\section*{Electrical drift of a field-saturated particle}

A silicon sphere of diameter $d=$ 1.5 $\mu$m enters a zone of ionised nitrogen at time $t=0$ without charge. A uniform horizontal field $E=$ 400 kV/m acts in the zone, and the particle stays there. Two quantities are wanted at $t_1=$ 30 ms: the drift speed $v$ along the field, and the distance $z$ drifted since entry.

\subsection*{Model and conventions}

The field points along $+z$, and the ions are positive and singly charged. The angle $\theta$ is measured from $+z$ at the centre of the sphere, whose radius is $a=d/2$. The premises are:
\begin{itemize}
\item The sphere is a uniform dielectric of relative permittivity $K=$ 11.7 (compiled value for silicon at 300 K, Ioffe Institute). The gas has permittivity $\epsilon_0$. Collected charge $q$ is spread evenly over the surface and treated as continuous.
\item Ions follow the field lines with mobility $b$. Their diffusion, image forces and space charge are left out, and their flow is steady at each value of $q$. The particle counts as at rest when ions are collected.
\item The gas has no velocity along the field. The drag is $3\pi\mu d v/C$, with viscosity $\mu$ and slip factor $C$. Particle inertia is left out, so drag balances the electric force at each moment.
\end{itemize}
The assumed parameters are $\mu=$ 0.018 g/(m\,s), $C=$ 1.1, a far ion density $n=$ 10000 per mm$^3$ and $b=$ 1.5 cm$^2$/(V\,s). The speeds and distances below are therefore results of this model.

\subsection*{An attempt that is wrong}

\textbf{The answer reached in this section is wrong.} The potential outside the sphere is
\begin{equation}
\Phi=-E\left(r-\frac{K-1}{K+2}\,\frac{a^3}{r^2}\right)\cos\theta+\frac{q}{4\pi\epsilon_0 r}.
\label{eq:pot}
\end{equation}
Its radial field at the surface is
\begin{equation}
E_r(a,\theta)=\frac{3K}{K+2}\,E\cos\theta+\frac{q}{4\pi\epsilon_0a^2}.
\label{eq:surface}
\end{equation}
Ions can land where $E_r<0$. The last such point, $\theta=\pi$, closes when $E_r(a,\pi)=0$. This gives the Pauthenier limit
\begin{equation}
q_s=\frac{12\pi\epsilon_0K}{K+2}\,a^2E=\frac{3\pi\epsilon_0K}{K+2}\,d^2E .
\label{eq:qs}
\end{equation}
The attempt now sets
\begin{equation}
q(t_1)=q_s \qquad\text{(wrong)}
\label{eq:fault}
\end{equation}
and balances $q_sE$ against the drag:
\begin{equation}
v_s=\frac{q_sEC}{3\pi\mu d}=\frac{\epsilon_0KdE^2C}{(K+2)\mu}.
\label{eq:vs}
\end{equation}
It reports $v(t_1)=v_s=$ 111 mm/s and $z(t_1)=v_st_1=$ 3.33 mm. Both reported values are wrong.

\subsection*{The symptom}

The reported speed does not contain the ion density $n$. With $n=0$ the particle would collect no charge and would not drift, yet the attempt would report the same speed.

A count of ions makes the conflict numerical. In steady flow $\nabla\cdot(nb\mathbf E)=0$, and without space charge $\nabla\cdot\mathbf E=0$. For constant $b$ the density is therefore constant along each field line. From (\ref{eq:pot}),
\begin{equation}
E_\theta=-E\left(1-\frac{K-1}{K+2}\,\frac{a^3}{r^3}\right)\sin\theta .
\end{equation}
For $K>1$, $r>a$ and $0<\theta<\pi$ this is negative, so $\theta$ falls along every line off the axis. A line that leaves the sphere starts at a smaller $\theta$ than any point of the collecting cap, and it cannot return to the cap. The lines that end on the cap thus come from far away and carry the density $n$.

For $q=0$ the cap is the half of the surface with $u=-\cos\theta>0$, and the current is
\begin{equation}
I_0=neb\,\frac{3K}{K+2}\,E\,2\pi a^2\int_0^1u\,du
=neb\,\frac{3K}{K+2}\,\pi a^2E .
\label{eq:I0}
\end{equation}
Positive $q$ weakens the inward field at every point of the cap, so the current cannot exceed $I_0$. By $t_1$ the particle can hold at most $I_0t_1/e=$ 81.5 elementary charges. The attempt needs $q_s/e=$ 400.

\subsection*{The faulty line}

The fault is (\ref{eq:fault}). Equation (\ref{eq:qs}) states the charge at which collection stops, and it says nothing about when that charge is reached. Equation (\ref{eq:vs}) is correct for a particle that carries $q_s$; the particle at $t_1$ does not.

\subsection*{The mended derivation}

Let $s=q/q_s$. By (\ref{eq:surface}) and (\ref{eq:qs}) the inward field is $3KE(u-s)/(K+2)$, and ions land where $u>s$. The current becomes
\begin{equation}
\frac{dq}{dt}=neb\,\frac{3K}{K+2}\,E\,2\pi a^2\int_s^1(u-s)\,du
=I_0(1-s)^2 .
\end{equation}
Dividing by $q_s$ gives
\begin{equation}
\frac{ds}{dt}=\frac{(1-s)^2}{\tau},\qquad
\tau=\frac{q_s}{I_0}=\frac{4\epsilon_0}{neb}.
\end{equation}
Separation of variables with $s(0)=0$ yields $s/(1-s)=t/\tau$, hence
\begin{equation}
q(t)=q_s\,\frac{t}{t+\tau}.
\label{eq:qt}
\end{equation}
The force balance $v=qEC/(3\pi\mu d)$ then gives
\begin{equation}
v(t)=\frac{\epsilon_0KdE^2C}{(K+2)\mu}\,\frac{t}{t+\tau}.
\label{eq:vt}
\end{equation}
For $t/\tau\to\infty$ this tends to the saturated drift speed $v_s$ of (\ref{eq:vs}). Integration from $0$ to $t$ gives the distance
\begin{equation}
z(t)=v_s\left[t-\tau\ln\left(1+\frac{t}{\tau}\right)\right].
\label{eq:zt}
\end{equation}

\subsection*{The size of the error}

The charging time is $\tau=$ 147 ms, which is longer than $t_1=$ 30 ms. Equation (\ref{eq:qt}) gives $q(t_1)/q_s=$ 0.169, or 67.7 elementary charges. This respects the bound set by $I_0t_1$.

\begin{center}
\begin{tabular}{lccc}
Quantity at $t_1$ & Wrong attempt & Mended result & Wrong/mended\\
\hline
Speed (mm/s) & 111 & 18.8 & 5.91\\
Distance (mm) & 3.33 & 0.299 & 11.1
\end{tabular}
\end{center}

The speed is overstated by the factor
\begin{equation}
\frac{v_s}{v(t_1)}=1+\frac{\tau}{t_1}.
\end{equation}
The distance is overstated by a larger factor, because it also contains the earlier times, when the charge was smaller still.

The plot below shows the mended speed $v(t)$ and the constant speed $v_s$ of the attempt against the time in the ion zone, for $d=$ 1.5 $\mu$m, $E=$ 400 kV/m, $n=$ 10000 per mm$^3$ and the other parameters as above. At $t_1$ the particle is still far below $v_s$, and at $\tau$ it has reached half of it. The two curves come together only at times much longer than $\tau$.

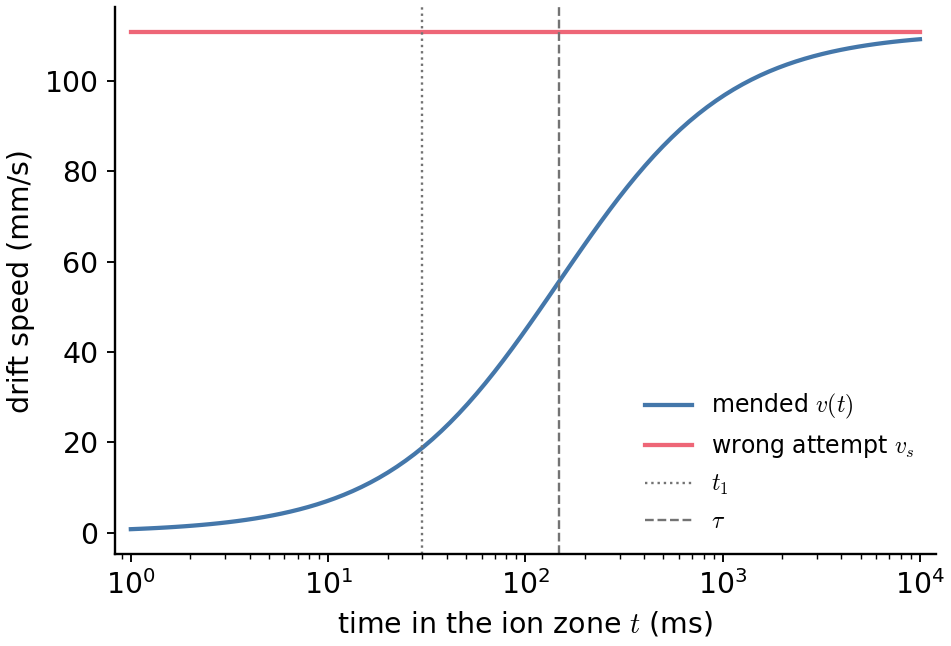

The particle speed stays below $v_s$, which is 0.18\% of the ion speed $bE$. This supports counting the particle as at rest in the collection of ions.

\subsection*{A check before using the saturated speed}

Compute $\tau=4\epsilon_0/(neb)$ first and compare it with the time spent among the ions. At $t=\tau$ equation (\ref{eq:qt}) gives half of $q_s$, so one charging time does not suffice for saturation. A charge within one tenth of $q_s$ requires $\tau/(t+\tau)\le1/10$, that is, $t\ge9\tau$. Here this means at least 1.33 s in the ion zone. For shorter stays, use (\ref{eq:vt}) for the speed and (\ref{eq:zt}) for the distance.